\section*{An accidental dot under a single oxide charge}

A positive charge $+e$ in the gate oxide attracts an electron in the silicon inversion layer below it and can confine it laterally. Three basis functions of fixed width give a closed-form estimate of the level spacing of this accidental dot, which can be compared with the harmonic formula.

\subsection*{Premises}

The electron has charge $-e$, with $e>0$, and moves in a plane at a fixed depth in the silicon. It has one valley and an isotropic in-plane mass $m$. The vertical distance from the oxide charge to this plane is $h$, and $r$ is the lateral distance from the point below the charge. Oxide and silicon each fill a half-space. There is no gate metal and no other carrier, so the charge is unscreened.

The boundary conditions at the oxide--silicon interface give the potential in the silicon as that of a point charge in a medium with the mean permittivity
\begin{equation}
\bar\varepsilon=\frac{\varepsilon_0(\kappa_{\mathrm{ox}}+\kappa_{\mathrm{Si}})}{2}.
\end{equation}
The electron's own image energy depends on its depth alone. It is a constant here and is dropped. The potential energy is then
\begin{equation}
V(r)=-\frac{A}{\sqrt{r^2+h^2}},\qquad A=\frac{e^2}{4\pi\bar\varepsilon}.
\label{eq:V}
\end{equation}

\subsection*{The general statement}

For $r\ll h$,
\begin{equation}
V(r)=-\frac{A}{h}+\frac{A r^2}{2h^3}-\frac{3A r^4}{8h^5}+\dots
\end{equation}
Matching the quadratic term to $m\omega_0^2r^2/2$ gives
\begin{equation}
\omega_0^2=\frac{e^2}{4\pi\bar\varepsilon\, m h^3}.
\label{eq:w0}
\end{equation}
The oscillator length $\ell=\sqrt{\hbar/(m\omega_0)}$ must be much smaller than $h$ for the quadratic term to suffice. With the effective Bohr radius $a=\hbar^2/(mA)$, this ratio is
\begin{equation}
\frac{\ell}{h}=\left(\frac{a}{h}\right)^{1/4}.
\label{eq:ratio}
\end{equation}
The fourth root makes the condition demanding: $h$ must grow by a factor of 16 to halve $\ell/h$.

\subsection*{The three-function model}

Take one $s$ function and two $p$ functions of width $\ell$:
\begin{equation}
\phi_s=\frac{e^{-r^2/2\ell^2}}{\sqrt{\pi}\,\ell},\qquad
\phi_\pm=\frac{r\,e^{\pm i\theta}e^{-r^2/2\ell^2}}{\sqrt{\pi}\,\ell^2}.
\end{equation}
They carry different angular momenta and $V$ is rotationally symmetric, so the $3\times3$ Hamiltonian matrix is diagonal. Its diagonal elements are the energies of the model.

The kinetic energies are $\hbar\omega_0/2$ for $s$ and $\hbar\omega_0$ for $p$. For the potential energies, set $u=r^2/\ell^2$ and $t=h/\ell$. The probability densities in $u$ are $e^{-u}$ for $s$ and $ue^{-u}$ for $p$. With $A/\ell=\hbar\omega_0t^3$ and
\begin{equation}
G(t)=\int_0^\infty\frac{e^{-u}}{\sqrt{u+t^2}}\,du=\sqrt{\pi}\,e^{t^2}\operatorname{erfc}(t),
\end{equation}
the energies are
\begin{equation}
\begin{aligned}
E_s&=\hbar\omega_0\left[\tfrac12-t^3G\right],\\
E_p&=\hbar\omega_0\left[1-t^4-t^3\left(\tfrac12-t^2\right)G\right].
\end{aligned}
\end{equation}
The level spacing of the model, $\Delta=E_p-E_s$, is therefore
\begin{equation}
\frac{\Delta}{\hbar\omega_0}=\frac12+t^3\left[\left(t^2+\tfrac12\right)G(t)-t\right].
\label{eq:gap}
\end{equation}

\subsection*{Comparison with the general statement}

Before evaluation, the potential part of the spacing is $\hbar\omega_0t^3\int_0^\infty(1-u)e^{-u}(u+t^2)^{-1/2}du$. Since $(1-u)e^{-u}$ is the derivative of $ue^{-u}$, integration by parts turns (\ref{eq:gap}) into
\begin{equation}
\frac{\Delta}{\hbar\omega_0}=\frac12+\frac12\int_0^\infty\frac{u\,e^{-u}}{(1+u/t^2)^{3/2}}\,du.
\end{equation}
For $u>0$ the factor $(1+u/t^2)^{-3/2}$ lies between $1-3u/(2t^2)$ and 1. Hence
\begin{equation}
1-\frac{3\ell^2}{2h^2}<\frac{\Delta}{\hbar\omega_0}<1.
\label{eq:bounds}
\end{equation}
As $\ell/h\to0$, both bounds meet at 1 and the model reproduces (\ref{eq:w0}). If $V$ is replaced by its constant and quadratic terms, the three functions are eigenfunctions and the spacing is exactly $\hbar\omega_0$.

\subsection*{Numbers}

For silicon, $\kappa_{\mathrm{Si}}=$ 11.7 (300~K, compiled value, Ioffe Institute). The model assumes $\kappa_{\mathrm{ox}}=$ 3.9 and $m=$ 0.19$\,m_e$, where $m_e$ is the free-electron mass. These values give $a=$ 2.17~nm.

With the charge 10~nm above the inversion layer, $\ell=$ 6.83~nm. This is more than half of $h$, so the condition $\ell\ll h$ is not met. The model energies are $E_s=$ −11.4~meV and $E_p=$ −5.18~meV, measured from an electron at rest far from the charge. Because $E_s$ is negative, the variational principle shows that the potential (\ref{eq:V}) has a bound state.

The table compares the two spacings at this height and at two larger ones.

\begin{center}
\begin{tabular}{ccccc}
\hline
$h$ (nm) & $\ell/h$ & $\hbar\omega_0$ (meV) & $\Delta$ (meV) & $\Delta/\hbar\omega_0$\\
\hline
10 & 0.683 & 8.605 & 6.213 & 0.722\\
100 & 0.384 & 0.272 & 0.232 & 0.854\\
1000 & 0.216 & 0.009 & 0.008 & 0.940\\
\hline
\end{tabular}
\end{center}

At 10~nm the model spacing is 28\,\% below $\hbar\omega_0$. The ratio moves towards 1 as the charge is raised, while the spacing itself shrinks. Within the three-function basis, (\ref{eq:gap}) includes the flattening of the potential away from its centre, which (\ref{eq:w0}) leaves out.

The ratio $\Delta/\hbar\omega_0$ is plotted against $\ell/h$, the only parameter on which it depends, together with the two bounds of (\ref{eq:bounds}); the vertical line marks $h=$ 10~nm for the silicon values above. All three curves meet at 1 for small $\ell/h$. Towards larger $\ell/h$ the model falls below the harmonic value, but much more slowly than the lower bound, which is only 0.30 at the marked height, where the model gives 0.72.

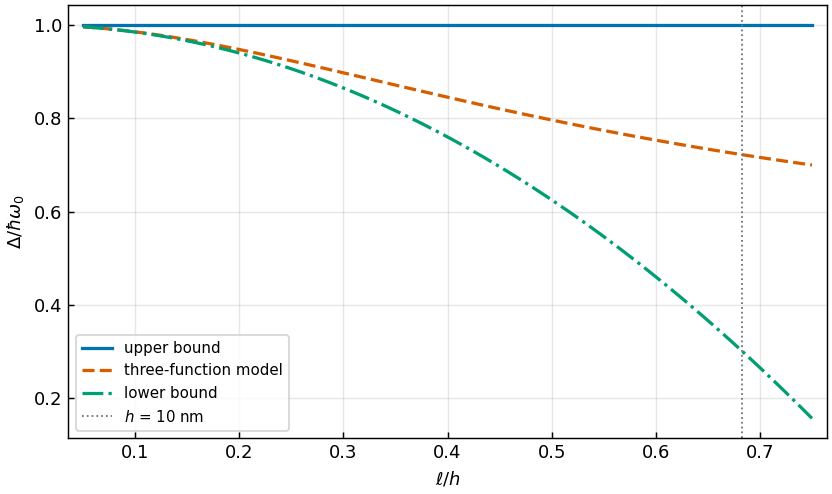

